COLUMNAR DISSOLUTION THROUGH CELLS OF RANDOM RATE
Margin comments on the column result and on its use for a film

[1] On "cells of random rate"
The model film has thickness L = 100 nm, is exposed with an ArF laser, and is divided into cubic cells of side a = 5 nm. This makes M = L/a = 20 layers. Each cell dissolves at its own constant rate R, and the rates of different cells are independent. The rate is lognormal: R = R₀ exp(sZ), where Z is a standard normal variable, R₀ is the median rate and s = 0.3 is the standard deviation of ln R (natural logarithm). E[·] denotes the mean over the random rates.

[2] On "the mean rate"
The normal integral E[exp(sZ)] = exp(s²/2) gives the arithmetic mean rate

R̄ = R₀ exp(s²/2).

For the numbers below, R̄ = 50 nm/s is an assumed value.

[3] On "the front speed is R̄ exp(−s²)"
What adds up along a column is time. A cell takes τ = a/R = (a/R₀) exp(−sZ). Since −Z has the same distribution as Z,

m = E[τ] = (a/R₀) exp(s²/2) = (a/R̄) exp(s²).

One factor exp(s²/2) comes from averaging 1/R, the other from replacing R₀ by R̄. A column that dissolves from the top, cell after cell, has the breakthrough time T = τ₁ + … + τ_M. By the strong law of large numbers T/M tends to m with probability one, so the speed Ma/T tends to

a/m = R̄ exp(−s²).

If speed is defined as thickness divided by mean time, the same expression holds at every M, because E[T] = Mm. That definition is used from here on.

[4] On "the relative variance is [exp(s²) − 1]/M"
The second moment is E[τ²] = (a/R₀)² exp(2s²). Subtracting m² = (a/R₀)² exp(s²) leaves Var τ = m² [exp(s²) − 1]. Variances of independent cells add, so Var T = M m² [exp(s²) − 1]. Division by (Mm)² gives the stated result. For the column of comment [1] the relative standard deviation of T is 6.86 %.

[5] WRONG ATTEMPT: the column result applied to the film
The steps W1 to W3 lead to a wrong answer.

W1. Above each cell of the bottom layer stands a chain of M cells, one in each layer.
W2. The front breaks through a bottom cell when the M cells of that chain have dissolved one after another, so T = τ₁ + … + τ_M.
W3. Hence the mean breakthrough time of the film is Mm = (L/R̄) exp(s²) = 2.19 s, and the front speed is R̄ exp(−s²) = 45.7 nm/s.

Wrong answer: 2.19 s.

[6] On "the film": the rule that a front obeys
A three-dimensional front needs a statement of which cells touch. Let each layer be shifted against the next by half a cell in both lateral directions. Every cell then touches four cells in the layer above. Let the film be laterally unbounded, and let the rule of dissolution be:

– a top cell starts at time zero;
– any other cell starts as soon as the first of its four upper neighbours has gone;
– a cell that has started takes the time τ = a/R, and attack through side faces is left out of the model.

If T(c) is the time at which cell c has gone, the rule reads

T(c) = τ(c) + min T(c′), with c′ running over the four upper neighbours of c.

[7] The symptom
Take two layers in which every cell has the rate R̄, except for one upper cell that is ten times slower. Let W2 choose its chain through that cell. The chain then needs 10 + 1 = 11 units of a/R̄. The rule of comment [6] gives 1 + 1 = 2 units, because the lower cell starts when one of the other three upper cells has gone. If the slow cell is made insoluble, the chain time becomes infinite and the front still arrives after 2 units. A sum over a prescribed chain therefore cannot be the breakthrough time of the film.

[8] The faulty line
The fault is in W2. W1 is true, and W3 follows correctly from W2. Repeated use of the rule in comment [6] shows what should replace W2:

T = min over all paths p of S(p), where S(p) = sum of τ over the M cells of p.

A path starts at the given bottom cell and moves at each step to one of four upper neighbours, so there are 4^(M−1) paths. The chain of W2 is one of them. Its time is an upper bound on T, and W2 takes the bound for the value.

[9] Mended derivation, first half: an upper bound on the mean time
Start at the bottom cell and move up, choosing each time the upper neighbour with the smallest τ. The choices made so far have used cells in lower layers, so the four cells met next are four fresh independent samples. The mean time of this path is m + (M−1)m₄, where m₄ is the mean of the smallest of four independent τ. The minimum over all paths cannot exceed the time of this one:

E[T] ≤ m + (M−1)m₄.

For M = 2 the two sides are equal, since a single choice among four is the whole minimisation.

[10] On m₄
Let φ(z) = exp(−z²/2)/√(2π) be the normal density and Q(z) = ½ erfc(z/√2) the probability that Z exceeds z. The smallest of four normal variables has density 4φ(z)Q(z)³, so

m₄ = (a/R₀) ∫ exp(sz) 4φ(z) Q(z)³ dz,

with all integrals over z or u running from −∞ to ∞. Completing the square gives exp(sz)φ(z) = exp(s²/2)φ(z−s). With u = z − s,

m₄ = k m, k(s) = 4 ∫ φ(u) Q(u+s)³ du.

At s = 0 the integrand is the derivative of −Q⁴, so k(0) = 1. Since Q falls strictly with its argument, k(s) < 1 for every s > 0. The upper bound becomes

E[T] ≤ m [1 + (M−1)k].

This is smaller than Mm whenever s > 0 and M ≥ 2, so under this rule the wrong attempt overstates the mean time for every such film. For s = 0.3, k = 0.717.

[11] Mended derivation, second half: a lower bound on the mean time
The upper bound shows that the column time is too long. A lower bound limits by how much. For any θ > 0, exp(−θT) is the largest of the terms exp(−θS(p)), and it is no larger than their sum. The M cells of one path are independent, so each term has the mean Λ^M, where Λ = E[exp(−θτ)]. Hence

E[exp(−θT)] ≤ 4^(M−1) Λ^M.

The paths may share cells, because the mean of a sum needs no independence between its terms. Jensen's inequality gives exp(−θE[T]) ≤ E[exp(−θT)]. Taking logarithms and dividing by −θ reverses the inequality:

E[T] ≥ −[(M−1) ln 4 + M ln Λ]/θ.

With x = θa/R₀, the mean over a cell is

Λ = ∫ φ(z) exp(−x exp(sz)) dz.

Every positive x gives a valid bound. The choice x = 8 is used below.

[12] On the return to the column
Replace the four upper neighbours by one. The smallest of one sample is the sample itself, so the upper bound becomes Mm. In the lower bound ln 4 becomes ln 1 = 0, and −M ln Λ/θ tends to Mm as θ tends to zero. The two bounds meet at the column result. The premise that comments [3] and [4] need is thus a single prescribed chain of cells.

[13] The size of the error
All entries use the film of comment [1], the assumed R̄ of comment [2] and the contact rule of comment [6]. They are results of this model.

Wrong mean time, from W3: 2.19 s
Upper bound on the mean time, from [10]: 1.60 s
Lower bound on the mean time, from [11]: 1.33 s

The mended answer is

1.33 s ≤ E[T] ≤ 1.60 s.

The wrong attempt is too long by at least 0.587 s and at most 0.855 s. As a ratio, the wrong time is between 1.37 and 1.64 times the mean time of the film. Every time in the list is proportional to a/R̄, so these ratios do not depend on the assumed R̄.

[14] On the direction of the shift
A film in which every cell has the rate R̄ breaks through after L/R̄ = 2 s. The column result lies above this time, and the upper bound for the film lies below it. In this setting random rates therefore slow a prescribed column and speed up the front that can choose its path. The front speed lies between 62.5 and 75.0 nm/s, while W3 gives 45.7 nm/s.

The small-s expansion shows where the reversal comes from. Differentiating k at s = 0 gives

k(s) = 1 − c₁s + O(s²), c₁ = 12 ∫ φ(u)² Q(u)² du = 1.03.

For large M the upper bound on the mean time per layer tends to km = (a/R̄) exp(s²) k(s) = (a/R̄)[1 − c₁s + O(s²)]. The gain from choosing among neighbours is of first order in s, whereas the column's loss, contained in exp(s²), is of second order.

How does the mean breakthrough time shift as the spread s of the rates grows, for a prescribed column and for the film? The plot shows the column time and the two bounds for the film against s, with L = 100 nm, a = 5 nm, the assumed R̄ = 50 nm/s and x = 8 held fixed. From L/R̄ at s = 0 the column time rises, at first slowly, while the upper bound for the film falls at once; the lower bound starts below L/R̄ only because it is not tight there, since a film without spread takes exactly L/R̄.

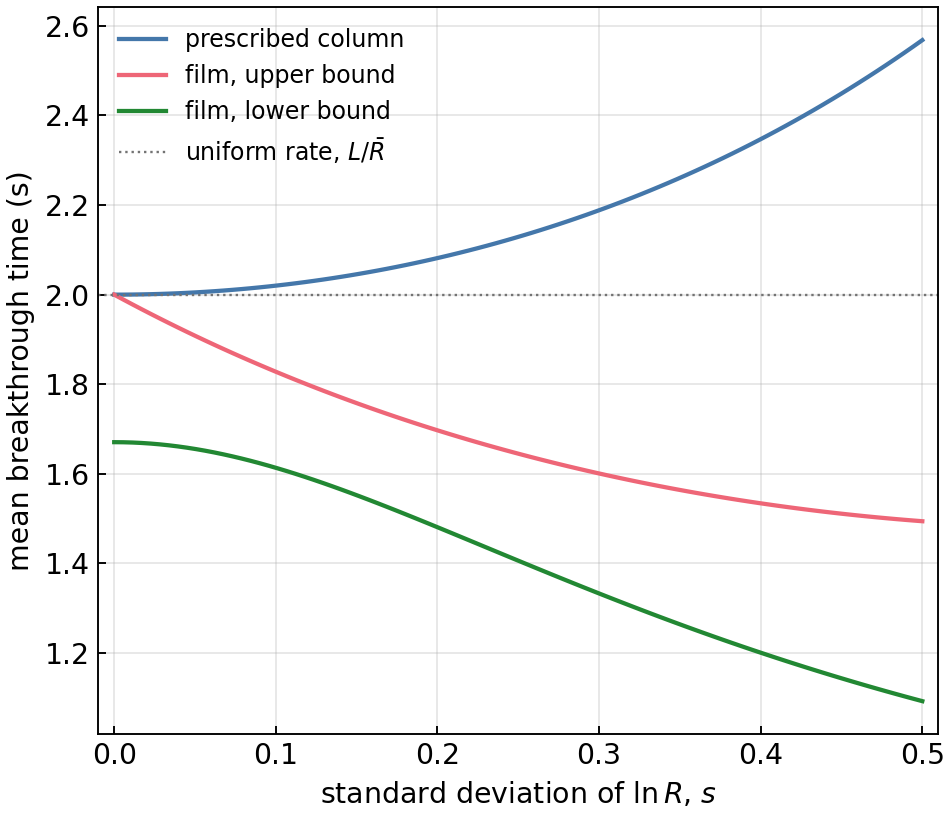

[15] On working backwards from a breakthrough time
Suppose the mean breakthrough time E[T] of the film is known and R̄ is sought. The column formula returns R̄(col) = (L/E[T]) exp(s²). Since L exp(s²) = R̄ · Mm, this equals R̄ · Mm/E[T]. The inferred mean rate is therefore too high by the same factor as the time in comment [13], between 1.37 and 1.64.

[16] On the variance of the film
The variance formula of comment [4] does not carry over by the same argument. It adds the variances of M cells fixed beforehand. In the film, the cells of the quickest path above the given bottom cell are selected by their rates, so they are not fixed beforehand. The relative standard deviation of 6.86 % thus describes a prescribed column, and the bounds of comments [9] to [11] concern the mean time of the film.